# Finding a quiet place for a spin qubit

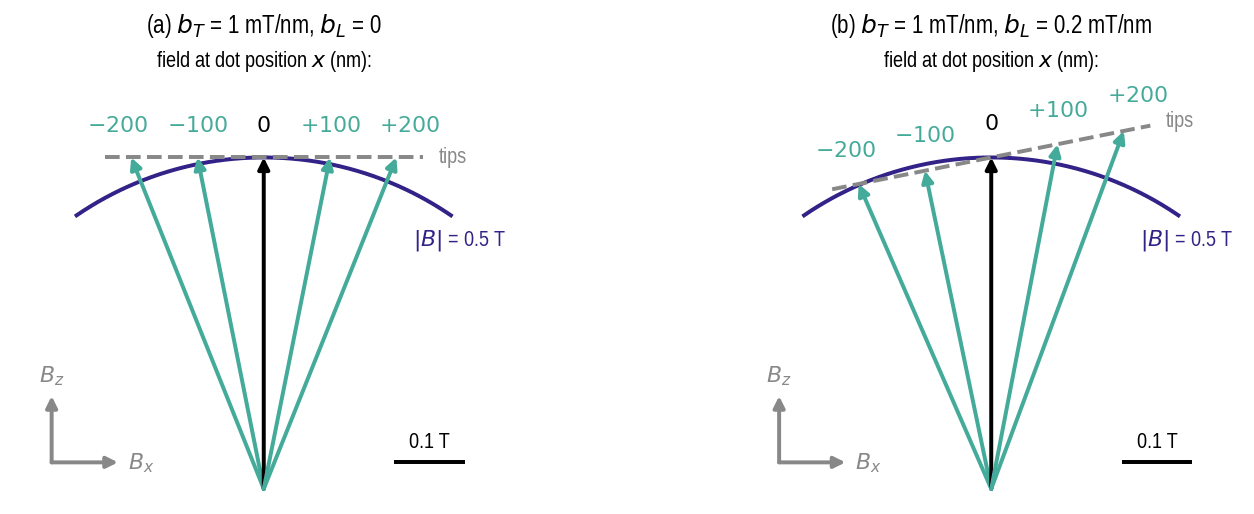

An electron in a silicon quantum dot serves as a spin qubit beside a micromagnet. Each arrow is the model magnetic field at one dot position $x$. The gradients $b_T$ and $b_L$ say how fast $B_x$ and $B_z$ change along $x$.

Two rules are enough:

- The qubit frequency is $f = (28\ \text{GHz/T})\,|B|$. Slow electrical noise that shifts the dot along $x$ dephases the spin if it changes $f$.
- Shaking the dot at frequency $f$ flips the spin if the field's tip moves at right angles to the arrow.

## Exercise

1. In panel (a), the dot sits at $x=0$. Compare the dashed line with the arc there. What does a small displacement do to $f$, and can shaking the dot flip the spin?
2. In panel (b), the dot is again at $x=0$. By how much does $f$ change per nanometre?
3. Keep the magnet of panel (b), but move the dot. Use the points where the dashed line meets the arc to find the position at which $f$ is insensitive to small displacements. Does the electric drive still work there?

## Solution

**1. A tip moving along the arc.** At $x=0$ the dashed line touches the arc without crossing it. A small displacement therefore turns the field but leaves its length unchanged to first order, and $f$ with it. The tip moves at right angles to the black arrow, so shaking the dot flips the spin.

**2. A tip moving through the arc.** The dashed line is now tilted and cuts the arc at $x=0$. The sideways motion remains, but the arrow also lengthens by $b_L = 0.2$ mT per nanometre:

$$28\ \text{GHz/T}\times 0.0002\ \text{T/nm} = 5.6\ \text{MHz/nm}.$$

The drive still works, but noise now reaches the frequency directly.

**3. The quiet place has moved.** The dashed line meets the arc a second time, close to the tip of the leftmost arrow. Between the two crossings it is a chord of the circle $|B|=0.5$ T. The shortest arrow from the circle's centre to a chord meets it at its midpoint, at a right angle. Halfway between the crossings is $x\approx-100$ nm.

Setting the slope of $|B|$ to zero confirms the reading:

$$x=-\frac{b_L B_0}{b_T^2+b_L^2}=-\frac{0.0002\times0.5}{1.04\times10^{-6}}\ \text{nm}\approx-96\ \text{nm},$$

where $B_0=0.5$ T is the field at $x=0$, and the gradients are in T/nm.

Here $f$ has a minimum, although $B_z$ still changes by 0.2 mT/nm. The drive keeps its full strength: all of the tip's motion, $\sqrt{1^2+0.2^2}\approx1.02$ mT/nm, is at right angles to the local field.

What counts as "along the field" is thus set by the arrow at the dot, not by the $z$ axis. The value of $-96$ nm assumes constant gradients over that distance; for a real magnet, whose field is curved, look for the minimum of $|B|$ in the full field map.